# The high-frequency tail of the imaginary exchange-correlation kernel

## Model and conventions

An oscillating field with a gradient strains an electron gas, and collisions between electrons let the gas absorb energy from that strain. The imaginary part of the exchange-correlation kernel measures this absorption. We derive its high-frequency form twice: by the golden rule in momentum space, and by solving a driven two-electron wave equation in real space.

Take a spin-unpolarised gas of density $n$ in $d=3$ or $d=2$ dimensions at zero temperature. The electrons occupy one parabolic band of mass $m^*$, on a uniform neutralising background of constant relative permittivity $\varepsilon_r$. We set $\hbar=m^*=e^2/4\pi\varepsilon_0\varepsilon_r=1$, so the units of length and energy are

$$a^*=\frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{m^*e^2},\qquad E^*=\frac{\hbar^2}{m^*a^{*2}}.$$

The Fermi energy is $E_F=k_F^2/2$. The interaction $v(r)=1/r$ has the Fourier transform $v_k=4\pi/k^2$ in 3D and $v_k=2\pi/k$ in 2D.

A displacement wave $\mathbf u\propto e^{i(qx-\omega t)}$ produces an exchange-correlation force per electron

$$\mathbf F=-nq^2f(\omega)\,\mathbf u .$$

This defines the longitudinal kernel $f_L$ for $\mathbf u$ along $x$ and the transverse kernel $f_T$ for $\mathbf u$ along $y$. In the longitudinal case it is equivalent to a potential $\delta V_{xc}=f_L\,\delta n$.

We take $q\to0$ at fixed $\omega>0$. A single electron-hole pair has an energy of at most $qk_F+q^2/2$ and cannot then accept the quantum $\omega$, so the absorbed power is the work done against $\mathbf F$. Locally the wave is a uniform strain $\gamma A\cos\omega t$, with small amplitude $\gamma=q|\mathbf u|$ and

$$A_L=\hat{\mathbf x}\hat{\mathbf x},\qquad A_T=\tfrac12(\hat{\mathbf x}\hat{\mathbf y}+\hat{\mathbf y}\hat{\mathbf x}).$$

The transverse wave also contains a rigid rotation, which couples to the conserved angular momentum and causes no transitions. Averaging $-n\mathbf F\cdot\dot{\mathbf u}$ over a period gives the absorbed power per unit volume (per unit area in 2D):

$$w=-\tfrac12\,\omega\,n^2\gamma^2\,\mathrm{Im}f. \tag{1}$$

Each route calculates $w$ to second order in $v$ and to leading order in $E_F/\omega$.

## Route 1: the golden rule for two-pair emission

### Strain as a perturbation

Use coordinates that move with the strain. In this frame the inertial force cancels the mean force that drives the flow. Distances are multiplied by the matrix $1+\gamma A\cos\omega t$ and momenta by its inverse. To first order in $\gamma$ the Hamiltonian changes by $-\gamma(K+U)\cos\omega t$, where

$$K=\sum_i\mathbf p_i\cdot A\mathbf p_i,\qquad U=-\sum_{i<j}(A\mathbf r_{ij})\cdot\nabla v(r_{ij}).$$

Integration by parts, with $v_\kappa\propto\kappa^{1-d}$, gives the Fourier transform of the pair term:

$$U_{\boldsymbol\kappa}=\nabla_{\boldsymbol\kappa}\cdot(A\boldsymbol\kappa\,v_\kappa)=v_\kappa\left[\mathrm{tr}A-(d-1)\,\hat{\boldsymbol\kappa}\cdot A\hat{\boldsymbol\kappa}\right]. \tag{2}$$

### The transition amplitude

The perturbation conserves momentum and spin, and $K$ is diagonal in plane-wave states. At first order in $v$ the final states therefore contain two electron-hole pairs. Two electrons leave the momenta $\mathbf C\pm\mathbf p$ inside the Fermi surface for $\mathbf C\pm\mathbf k$ outside it. Energy conservation requires $k^2-p^2=\omega$, and $K$ changes by $\Delta K=2(\mathbf k\cdot A\mathbf k-\mathbf p\cdot A\mathbf p)$.

The operator $U$ connects these states directly, while $K$ connects them through their first-order admixtures. In a unit volume, the interaction mixes the final state into the ground state with coefficient $-v_{\mathbf k-\mathbf p}/\omega$. It mixes the ground state into the final state with the opposite coefficient. Thus $K$ contributes $-v_{\mathbf k-\mathbf p}\Delta K/\omega$, and the direct amplitude is

$$D(\mathbf k,\mathbf p)=U_{\mathbf k-\mathbf p}-\frac{2v_{\mathbf k-\mathbf p}}{\omega}\left(\mathbf k\cdot A\mathbf k-\mathbf p\cdot A\mathbf p\right). \tag{3}$$

### Counting the transitions

A unit volume holds $n^2/4$ electron pairs of opposite spin, each with amplitude $D(\mathbf k,\mathbf p)$. It also holds $n^2/4$ pairs of parallel spin. For these the exchange amplitude $D(-\mathbf k,\mathbf p)$ is subtracted, and a factor $1/2$ prevents counting $\mathbf k$ and $-\mathbf k$ as different final states.

For a cosine drive the golden rule gives each transition the rate $(\pi/2)\gamma^2|\text{amplitude}|^2\,\delta(k^2-p^2-\omega)$. Each absorbs the energy $\omega$, so Eq. (1) yields

$$\mathrm{Im}f=-\pi\left\langle\int\!\frac{d^dk}{(2\pi)^d}\,\Theta\,\delta(k^2-p^2-\omega)\left\{\frac{D(\mathbf k,\mathbf p)^2}{4}+\frac{[D(\mathbf k,\mathbf p)-D(-\mathbf k,\mathbf p)]^2}{8}\right\}\right\rangle_{F}. \tag{4}$$

The brackets average both initial momenta over the Fermi sea. The Pauli factor $\Theta$ is 1 when both final states are empty and 0 otherwise.

### The high-frequency limit

Since $C\le k_F$ and $k\ge\sqrt\omega$, we have $\Theta=1$ once $\omega>4k_F^2=8E_F$. Since $p\le k_F$, the ratio $p/k$ vanishes as $E_F/\omega\to0$, and Eqs. (2) and (3) give

$$D\to v_k\left[\mathrm{tr}A-(d+1)\,\hat{\mathbf k}\cdot A\hat{\mathbf k}\right]. \tag{5}$$

This amplitude is even in $\mathbf k$, so the parallel-spin term drops out. It contains no initial momentum, so the Fermi-sea average is trivial and the density disappears. What remains is

$$\mathrm{Im}f\to-\frac{\pi}{4}\,I_d\left\langle\left[\mathrm{tr}A-(d+1)\,\hat{\mathbf k}\cdot A\hat{\mathbf k}\right]^2\right\rangle,$$

where plain brackets denote an average over directions and

$$I_d=\int\!\frac{d^dk}{(2\pi)^d}\,v_k^2\,\delta(k^2-\omega),\qquad I_3=\frac{4}{\omega^{3/2}},\qquad I_2=\frac{\pi}{\omega}.$$

The direction averages are $\langle\hat k_x^2\rangle=1/d$, $\langle\hat k_x^4\rangle=3/[d(d+2)]$ and $\langle\hat k_x^2\hat k_y^2\rangle=1/[d(d+2)]$. They give the angular factors:

| Case | Quantity averaged | Average |
|---|---|---|
| 3D, longitudinal | $(1-4\hat k_x^2)^2$ | $1-\frac83+\frac{16}{5}=\frac{23}{15}$ |
| 3D, transverse | $16\hat k_x^2\hat k_y^2$ | $\frac{16}{15}$ |
| 2D, longitudinal | $(1-3\hat k_x^2)^2$ | $1-3+\frac{27}{8}=\frac{11}{8}$ |
| 2D, transverse | $9\hat k_x^2\hat k_y^2$ | $\frac98$ |

The tails are therefore

$$\boxed{\mathrm{Im}f_L\to-\frac{23\pi}{15}\,\omega^{-3/2},\qquad \mathrm{Im}f_T\to-\frac{16\pi}{15}\,\omega^{-3/2}\qquad(d=3)} \tag{6}$$

$$\boxed{\mathrm{Im}f_L\to-\frac{11\pi^2}{32\,\omega},\qquad \mathrm{Im}f_T\to-\frac{9\pi^2}{32\,\omega}\qquad(d=2)} \tag{7}$$

## Route 2: the wave radiated by a driven pair

### The pair equation

Now stay in the laboratory frame and treat the gas as independent electron pairs, initially at rest. To follow the displacement $\gamma A\mathbf x\cos\omega t$, each electron needs the mean potential $\tfrac12\gamma\omega^2\,\mathbf x\cdot A\mathbf x\cos\omega t$. This potential is quadratic, so the centre of mass separates. The relative coordinate $\mathbf r$ has reduced mass $1/2$ and obeys

$$i\,\partial_t\Psi=\left[-\nabla^2+\frac1r+\gamma W\cos\omega t\right]\Psi,\qquad W=\frac{\omega^2}{4}\,\mathbf r\cdot A\mathbf r.$$

Because $\nabla^2r=(d-1)/r$, the undriven zero-energy state is $\psi=1+r/(d-1)$ to first order in $v$. The drive adds two sidebands. The one at energy $-\omega$ cannot propagate. The other, $\gamma\phi\,e^{-i\omega t}$, satisfies

$$\left(\omega+\nabla^2-\frac1r\right)\phi=\tfrac12W\psi.$$

Expand $\phi=\phi_0+\phi_1$ in powers of $v$. The free part is

$$\phi_0=\frac{\omega}{8}\,\mathbf r\cdot A\mathbf r-\frac14\,\mathrm{tr}A,$$

which describes forced motion and contains no outgoing wave.

Split the strain into dilation and shear by writing $\hat{\mathbf r}\cdot A\hat{\mathbf r}=s+Q$, with $s=\mathrm{tr}A/d$. The constant $Y_0=s$ and the function $Y_2=Q(\hat{\mathbf r})$ are angular harmonics of order $l=0$ and $l=2$. The first-order equation becomes

$$(\omega+\nabla^2)\phi_1=(s+Q)\left[\frac{\omega^2r^3}{8(d-1)}+\frac{\omega r}{8}\right]-\frac{d\,s}{4r}. \tag{8}$$

### Removing the growing terms

The Laplacian acts on powers as

$$\nabla^2(r^mY_l)=\lambda_{ml}\,r^{m-2}Y_l,\qquad \lambda_{ml}=m(m+d-2)-l(l+d-2).$$

Substitute

$$\phi_1=\sum_{l=0,2}Y_l\left[\frac{\omega r^3}{8(d-1)}+b_l\,r+g_l(r)\right].$$

The $r^3$ terms of Eq. (8) then balance, and the terms in $r$ balance if $b_l=\frac18-\frac{\lambda_{3l}}{8(d-1)}$. What is left is a Helmholtz equation with a $1/r$ source:

$$(\omega+\nabla^2)(g_lY_l)=\frac{\sigma_l}{r}\,Y_l,\qquad \sigma_l=-\lambda_{1l}\,b_l-\frac d4\,\delta_{l0}. \tag{9}$$

| $d$ | $l$ | $\lambda_{3l}$ | $\lambda_{1l}$ | $b_l$ | $\sigma_l$ |
|---|---|---|---|---|---|
| 3 | 0 | $12$ | $2$ | $-5/8$ | $1/2$ |
| 3 | 2 | $6$ | $-4$ | $-1/4$ | $-1$ |
| 2 | 0 | $9$ | $1$ | $-1$ | $1/2$ |
| 2 | 2 | $5$ | $-3$ | $-1/2$ | $-3/2$ |

We require solutions that are finite at $r=0$ and contain no incoming wave. With $k=\sqrt\omega$, the outgoing wave travels at speed $2k$. Its total probability flux, written $\gamma^2\Gamma$, is the rate at which the pair absorbs quanta.

### Three dimensions

The solutions of Eq. (9) are

$$g_0=\frac{1-e^{ikr}}{2\omega r},$$

$$g_2=-\frac{1}{\omega r}-\frac{6}{\omega^2r^3}-\frac{2e^{ikr}}{\omega r}\left(1+\frac{3i}{kr}-\frac{3}{k^2r^2}\right).$$

In each, the pure powers solve the inhomogeneous equation, and the amplitude of the free outgoing wave is fixed by cancelling their singularity at the origin. Far away, the outgoing part is $-(s+4Q)\,e^{ikr}/(2\omega r)$. Integrating its flux over a sphere, with $\langle Q\rangle=0$, gives

$$\Gamma_3=2k\cdot4\pi\,\frac{s^2+16\langle Q^2\rangle}{4\omega^2}=\frac{2\pi}{\omega^{3/2}}\left(s^2+16\langle Q^2\rangle\right).$$

### Two dimensions

The outgoing radial Green function is $-\frac{i\pi}{2}J_l(kr_<)H_l^{(1)}(kr_>)$. Here $J_l$ and $H_l^{(1)}$ are Bessel and Hankel functions, and $r_<$ and $r_>$ are the smaller and larger of the source and field radii. The area element cancels the $1/r$ of the source, and $\int_0^\infty J_l(x)\,dx=1$. At large distance, therefore,

$$g_l\to-\frac{i\pi\sigma_l}{2k}\,H_l^{(1)}(kr).$$

Using $|H_l^{(1)}(kr)|^2\to2/(\pi kr)$, the flux through a circle is

$$\Gamma_2=\frac{2\pi^2}{\omega}\left(\sigma_0^2s^2+\sigma_2^2\langle Q^2\rangle\right)=\frac{\pi^2}{2\omega}\left(s^2+9\langle Q^2\rangle\right).$$

### From one pair to the gas

Of the $n^2/2$ pairs in a unit volume, one quarter are spin singlets. As $p\to0$, their spatial wave function $\sqrt2\cos(\mathbf p\cdot\mathbf r)$ has probability density 2, while the triplet function $\sqrt2\sin(\mathbf p\cdot\mathbf r)$ vanishes. The total weight is $n^2/4$. Hence $w=\omega\gamma^2n^2\Gamma/4$, and Eq. (1) gives $\mathrm{Im}f=-\Gamma/2$.

With $A'$ the traceless part of $A$, the shear average is $\langle Q^2\rangle=2\,\mathrm{tr}(A'^2)/[d(d+2)]$. The longitudinal strain has $s=1/d$ and $\mathrm{tr}(A'^2)=1-1/d$. The transverse strain has $s=0$ and $\mathrm{tr}(A'^2)=1/2$. In 3D,

$$\mathrm{Im}f_L=-\frac{\pi}{\omega^{3/2}}\left(\frac19+\frac{64}{45}\right)=-\frac{23\pi}{15\,\omega^{3/2}},\qquad \mathrm{Im}f_T=-\frac{16\pi}{15\,\omega^{3/2}},$$

and in 2D,

$$\mathrm{Im}f_L=-\frac{\pi^2}{4\omega}\left(\frac14+\frac98\right)=-\frac{11\pi^2}{32\,\omega},\qquad \mathrm{Im}f_T=-\frac{9\pi^2}{32\,\omega}.$$

These are Eqs. (6) and (7).

## What each route assumes

**Both routes** assume one parabolic band, equal spin populations, zero temperature and a uniform background. They take linear response in the strain, with $q\to0$ before the high-frequency limit. They use the Coulomb interaction without screening by the other carriers and keep the absorption to second order in it. The independence of density is a result at that order.

**Route 1** assumes that the ground and excited states can be expanded about the free Fermi sea, and that the golden rule applies to the continuum of two-pair states. It retains Fermi motion, Pauli blocking and exchange up to Eq. (4). The condition $\hbar\omega\gg E_F$ enters in the last step, where blocking and the parallel-spin term drop out.

**Route 2** assumes from the start that pairs absorb independently, begin at rest and find their final states empty. It identifies absorption with the flux of the outgoing wave and treats the pure powers of $r$ as forced motion. Its expansion takes $r/(d-1)$ to be small at the distance $1/k$, which means $\hbar\omega\gg E^*$. It also sets $\psi(0)=1$, the value for opposite spins in the free gas. Since the flux is proportional to $|\psi(0)|^2$, the independence of density rests on this normalisation.

## Viscosities and a model semiconductor

Define the bulk viscosity $\zeta$ and shear viscosity $\eta$ by

$$w=\tfrac12\omega^2\gamma^2\left[\zeta(\mathrm{tr}A)^2+2\eta\,\mathrm{tr}(A'^2)\right].$$

Comparison with Eq. (1) gives

$$\eta=-\frac{n^2}{\omega}\,\mathrm{Im}f_T,\qquad \zeta+2\left(1-\frac1d\right)\eta=-\frac{n^2}{\omega}\,\mathrm{Im}f_L.$$

The $l=0$ wave of Route 2 thus carries the bulk loss and the $l=2$ wave the shear loss. In the tail, $\zeta/\eta=5/48$ in 3D and $2/9$ in 2D.

To restore units in Eqs. (6) and (7), replace $\omega$ by $\hbar\omega/E^*$ and multiply by $E^*a^{*d}$. In 2D the tail is then proportional to $(E^*a^*)^2=(e^2/4\pi\varepsilon_0\varepsilon_r)^2$, so it is independent of the band mass as well as the density.

Consider a model n-type semiconductor with an assumed mass ratio $m^*/m_e$ of 0.1, an assumed $\varepsilon_r$ of 12 and an assumed density of 3 × 10¹⁷ cm⁻³. Its units are $a^*$ = 6.35 nm and $E^*$ = 18.9 meV. The plasma energy $\hbar\sqrt{ne^2/\varepsilon_0\varepsilon_rm^*}$ is 18.6 meV, and we drive the gas at ten times this energy, $\hbar\omega$ = 186 meV.

For comparison, take a channel of zero thickness with the same mass, permittivity and drive frequency, and an assumed sheet density of 3 × 10¹¹ cm⁻². The second-order tails give these values for the two models:

| Quantity | Bulk layer (3D) | Channel (2D) |
|---|---|---|
| $E_F$ | 16.3 meV | 7.18 meV |
| $\hbar\omega/E_F$ | 11.4 | 25.9 |
| $\mathrm{Im}f_L$ | −0.757 eV nm³ | −0.263 eV nm² |
| $\mathrm{Im}f_T$ | −0.527 eV nm³ | −0.215 eV nm² |
| $\eta/(nm^*)$ | 0.00985 cm²/s | 0.0403 cm²/s |

Both models satisfy $\hbar\omega>8E_F$, so no final state in Eq. (4) is Pauli blocked. At fixed frequency and strain, a change of doping within the premises above leaves the tail of the kernel unchanged, and by Eq. (1) the absorbed power scales as $n^2$.

How fast does the imaginary kernel fall as the drive frequency rises? The plot shows the tails of Eqs. (6) and (7) in the units $E^*$ and $a^*$, in which they depend on no material parameter, and marks the model drive at $\hbar\omega/E^*$ = 9.83. They fall as $\omega^{-3/2}$ in 3D and more slowly, as $\omega^{-1}$, in 2D, and the longitudinal tail exceeds the transverse one by a constant factor, 1.44 in 3D and 1.22 in 2D.

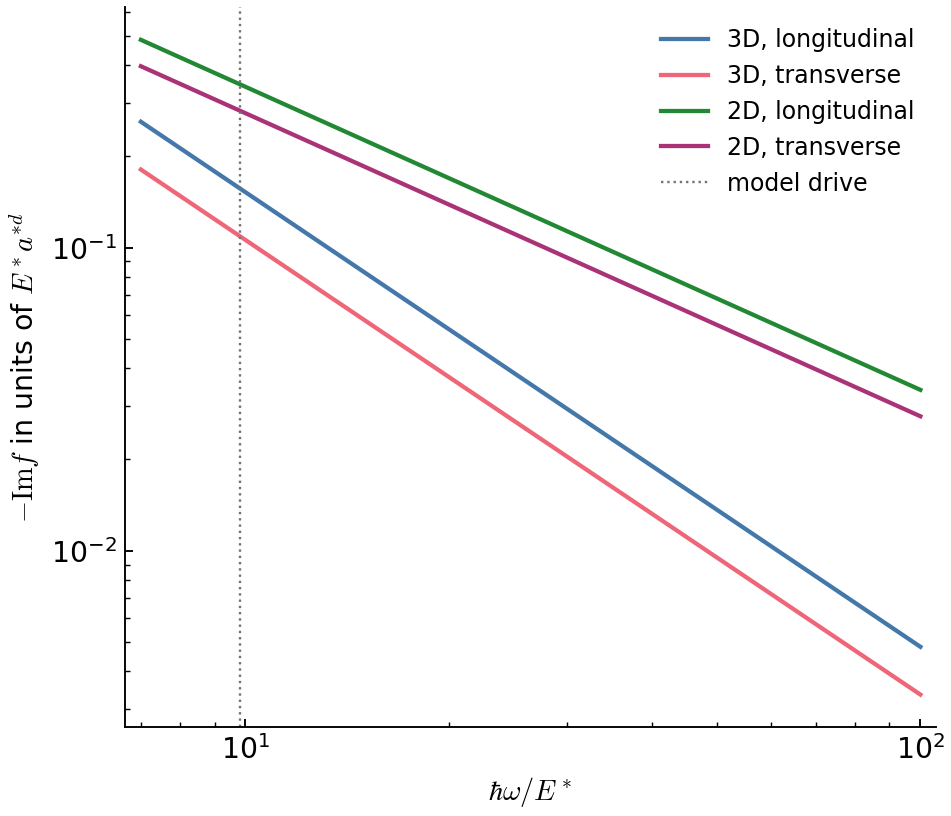

